# Carrier-removal fluence that doubles the drift resistance

Let an n-type drift layer have donor density $N_0$, permittivity $\varepsilon$ and breakdown voltage $V_B$ before irradiation, and let protons remove $e_r$ electrons per unit volume and unit fluence. For a non-punch-through design with critical field $E_c$, the drift resistance doubles at the fluence

$$
\Phi_2=\frac{\varepsilon E_c^2}{4\,q\,e_r V_B}. \tag{1}
$$

Here $q>0$ is the elementary charge. The derivation links two quantities through the doping: the breakdown voltage fixes $N_0$, and $N_0$ fixes how many electrons can be removed before half of them are gone.

## Premises and conventions

1. **Geometry.** The drift layer of a Schottky diode extends from the metal contact at $x=0$ to the heavily doped substrate at $x=W$. Field and current are one-dimensional. The thickness $W$ does not change under irradiation.
2. **Doping.** The donors are uniform and fully ionised. Before irradiation the electron density in neutral material is therefore $N_0$.
3. **Blocking state.** The depletion approximation holds: the space charge density is $qN_0$ for $0<x<w$ and zero for $w<x<W$. The built-in potential of the contact is set to zero, so that $w=0$ at zero bias and the whole layer is neutral in the conducting state.
4. **Breakdown.** Breakdown occurs when the largest field magnitude reaches $E_c$. The design is non-punch-through, which means that the depletion width at breakdown, $w_B$, does not exceed $W$. The symbol $V_B$ denotes the breakdown voltage of the unirradiated layer.
5. **Conduction.** Electrons alone carry the current, at low field and with a mobility $\mu$ that does not depend on fluence.
6. **Fluence.** The fluence $\Phi$ is the total proton track length per unit volume. For a parallel beam it equals the number of protons that cross a unit area normal to the beam.
7. **Removal.** The electron density falls linearly with fluence and equally at all depths. The rate $e_r$ is the number of electrons removed per unit track length and has the dimension of an inverse length.

## Doping fixed by the breakdown voltage

Under reverse bias the field in the n-type layer points towards the contact, in the direction of negative $x$. Let $E(x)\ge 0$ be its magnitude, so that the field component along $x$ is $-E(x)$. Gauss's law in the depleted region then reads

$$
-\frac{dE}{dx}=\frac{qN_0}{\varepsilon}.
$$

The field vanishes at the depletion edge, $E(w)=0$. Integration from $x$ to $w$ gives

$$
E(x)=\frac{qN_0}{\varepsilon}\,(w-x),\qquad 0\le x\le w .
$$

The magnitude is largest at the contact. The breakdown condition $E(0)=E_c$ therefore sets the depletion width at breakdown:

$$
w_B=\frac{\varepsilon E_c}{qN_0}. \tag{2}
$$

The voltage across the layer is the integral of the field magnitude. At breakdown,

$$
V_B=\int_0^{w_B}E(x)\,dx
=\frac{qN_0w_B^2}{2\varepsilon}
=\frac{\varepsilon E_c^2}{2qN_0}, \tag{3}
$$

where the last step inserts equation (2). Solving for the doping gives

$$
N_0=\frac{\varepsilon E_c^2}{2qV_B}. \tag{4}
$$

Inserting equation (4) into equation (2) gives the width in terms of the voltage,

$$
w_B=\frac{2V_B}{E_c}. \tag{5}
$$

The non-punch-through condition is thus $W\ge 2V_B/E_c$.

## Resistance as a function of fluence

By premise 7, the electron density after fluence $\Phi$ is

$$
n(\Phi)=N_0-e_r\Phi,\qquad 0\le\Phi<\frac{N_0}{e_r}. \tag{6}
$$

The upper limit keeps the density positive. With conductivity $q\mu n$, the resistance of the layer multiplied by its area is

$$
R(\Phi)=\frac{W}{q\mu\,(N_0-e_r\Phi)}. \tag{7}
$$

Let $R_0=R(0)=W/(q\mu N_0)$. Thickness and mobility are the same before and after irradiation, so they cancel in the ratio:

$$
\frac{R(\Phi)}{R_0}=\frac{1}{1-e_r\Phi/N_0}. \tag{8}
$$

This ratio increases strictly with fluence, so each value above one is reached at a single fluence. Setting the ratio equal to $g>1$ gives

$$
\Phi_g=\left(1-\frac1g\right)\frac{N_0}{e_r}. \tag{9}
$$

For $g=2$ half of the electrons have been removed, and

$$
\Phi_2=\frac{N_0}{2e_r}.
$$

Equation (4) replaces $N_0$ and yields

$$
\Phi_2=\frac{1}{2e_r}\,\frac{\varepsilon E_c^2}{2qV_B}
=\frac{\varepsilon E_c^2}{4q e_rV_B},
$$

which is equation (1). The thickness has dropped out, so the result holds for every $W$ that satisfies the non-punch-through condition.

The reciprocal in equation (8) matters for the factor in the result. Its slope at zero fluence is $e_r/N_0$. A straight line with this slope would reach two at $\Phi=N_0/e_r=2\Phi_2$, which is the fluence at which the electron density in equation (6) reaches zero. Extrapolating the initial slope thus overestimates the doubling fluence by a factor of two.

The scaled fluence $e_r\Phi/N_0$ is the horizontal axis of the plot, which compares the resistance ratio of equation (8) with the straight line of the same initial slope, at fixed thickness and mobility. The two agree at low fluence, but the full ratio bends upwards and reaches two at $\Phi=\Phi_2$, where the straight line has risen only to 3/2.

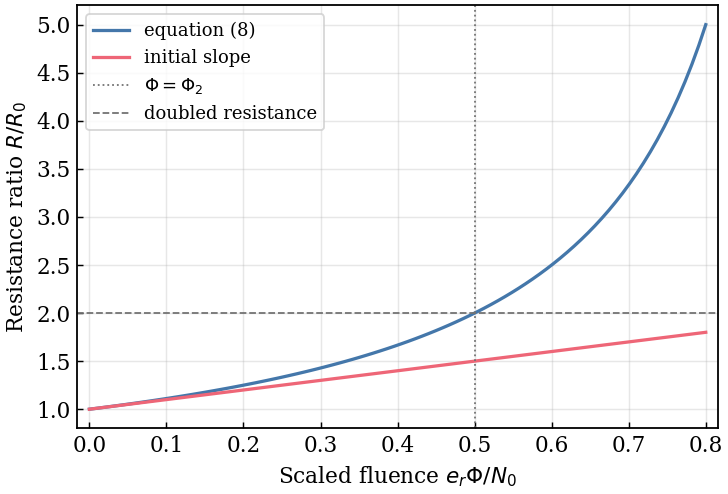

## Dependence on the rated voltage

Let the breakdown voltage exceed the rated voltage $V_r$ by a design factor $k$, so that $V_B=kV_r$. Equation (1) becomes

$$
\Phi_2=\frac{\varepsilon E_c^2}{4q e_r k V_r}.
$$

At fixed $\varepsilon$, $E_c$, $e_r$ and $k$, the doubling fluence is inversely proportional to the rated voltage.

A count of electrons per unit area explains the inverse law. For the thinnest non-punch-through layer, $W=w_B$, equation (2) gives

$$
N_0W=\frac{\varepsilon E_c}{q}.
$$

This areal density does not depend on the voltage. The number of electrons removed per unit area is $e_r\Phi W$, and by equation (5) it grows in proportion to $V_B$ at given fluence. A layer for twice the voltage holds the same number of electrons per unit area and loses them twice as fast.

For the same thickness, the initial resistance follows from equations (4) and (5):

$$
R_0=\frac{w_B}{q\mu N_0}=\frac{4V_B^2}{\varepsilon\mu E_c^3}. \tag{10}
$$

### Critical field that depends on doping

Suppose that the critical field follows $E_c=AN_0^m$, with constants $A>0$ and $0\le m<1/2$. Equation (3) then reads

$$
V_B=\frac{\varepsilon A^2}{2q}\,N_0^{2m-1},
$$

and its solution for the doping gives

$$
\Phi_2=\frac{N_0}{2e_r}
=\frac{1}{2e_r}\left(\frac{\varepsilon A^2}{2qV_B}\right)^{1/(1-2m)}.
$$

Hence $\Phi_2\propto V_B^{-1/(1-2m)}$. The inverse law is the case $m=0$. For $m=1/8$ the exponent is $-4/3$, and the tolerance falls more steeply with voltage. Equation (1) keeps its form in both cases, provided that $E_c$ is evaluated at the doping of the layer in question.

## Mixed proton energies

Space protons of different energies have different removal rates. Let group $j$ have fluence $\Phi_j$ and removal rate $e_j$, and let the removals add. The electron density is then

$$
n=N_0-\sum_j e_j\Phi_j .
$$

With the total fluence $\Phi=\sum_j\Phi_j$, this takes the form of equation (6) if

$$
e_r=\frac{\sum_j e_j\Phi_j}{\sum_j\Phi_j}. \tag{11}
$$

The average is constant during exposure when the shares $\Phi_j/\Phi$ are constant. Under that condition equation (1) gives the total fluence for doubling.

## Two departures from the premises

**Series resistance.** Let a resistance $\rho R_0$, with $\rho\ge0$ and unaffected by the protons, lie in series with the drift layer. The total resistance doubles when

$$
\frac{1}{1-e_r\Phi/N_0}+\rho=2(1+\rho).
$$

Solving for the fluence gives

$$
\Phi_{\mathrm{tot}}=\frac{1+\rho}{2+\rho}\,\frac{N_0}{e_r}
=\frac{2(1+\rho)}{2+\rho}\,\Phi_2 .
$$

For $\rho>0$ this exceeds $\Phi_2$, because the drift layer must more than double its own resistance to double the sum. Equation (1) therefore refers to the drift resistance and not to the total resistance of the diode.

**Removal that varies with depth.** Let the removal rate be $\eta(x)\ge0$, with depth average $e_r$, and let the layer remain locally neutral with $n(x)=N_0-\eta(x)\Phi>0$. The current density is $\mu n$ times the gradient of the electron quasi-Fermi level, so the slices of the layer add in series:

$$
\frac{R}{R_0}=\frac{1}{W}\int_0^W\frac{N_0}{n(x)}\,dx .
$$

The Cauchy–Schwarz inequality, applied to $\sqrt{n}$ and $1/\sqrt{n}$, states that the average of $1/n$ is at least the reciprocal of the average of $n$. Therefore

$$
\frac{R}{R_0}\ge\frac{N_0}{N_0-e_r\Phi}.
$$

If the resistance doubles at a fluence $\Phi_d$ while $n(x)$ is positive throughout, the left side is two there. The inequality then gives $\Phi_d\le N_0/(2e_r)=\Phi_2$. At equal average removal, a depth profile cannot postpone the doubling.

For a rate that rises linearly from $e_r/2$ at the contact to $3e_r/2$ at the substrate, the ratio at $\Phi=\Phi_2$ is

$$
\int_0^1\frac{du}{3/4-u/2}=2\ln 3 ,
$$

with $u=x/W$. Its value is 2.20, which is larger than two.

## Numerical illustration: a SiC Schottky diode under space protons

Consider a model drift layer for a SiC Schottky diode rated at 650 V. The following parameters are assumed:

- design factor $k=V_B/V_r$: 1.25
- relative permittivity $\varepsilon/\varepsilon_0$: 10
- critical field $E_c$: 2.5 × 10⁶ V/cm
- electron mobility $\mu$: 800 cm²/(V s)

The breakdown voltage is $V_B=kV_r$, or 812.5 V. Equation (4) gives a donor density of 2.13 × 10¹⁶ cm⁻³. The layer has the smallest non-punch-through thickness, which by equation (5) is 6.50 µm. Its initial resistance times area, from equation (10), is 0.239 mΩ cm².

The prescribed mission exposure consists of two proton groups that both cross the full layer. The first has a fluence of 2 × 10¹¹ cm⁻² and an assumed removal rate of 100 cm⁻¹. The second has a fluence of 8 × 10¹¹ cm⁻² and an assumed removal rate of 20 cm⁻¹. Equation (11) gives the average rate $e_r$ as 36 cm⁻¹.

With these values, equation (1) yields

$\Phi_2$ = 2.95 × 10¹⁴ cm⁻².

At this fluence the resistance times area is 0.477 mΩ cm², and the electron density is 1.06 × 10¹⁶ cm⁻³.

One mission delivers a total fluence of 1.00 × 10¹² cm⁻². By equation (8) it raises the drift resistance of the model layer by 0.170 percent. The mission exposure would have to accumulate 295 times, with the same shares of the two groups, before the drift resistance doubled.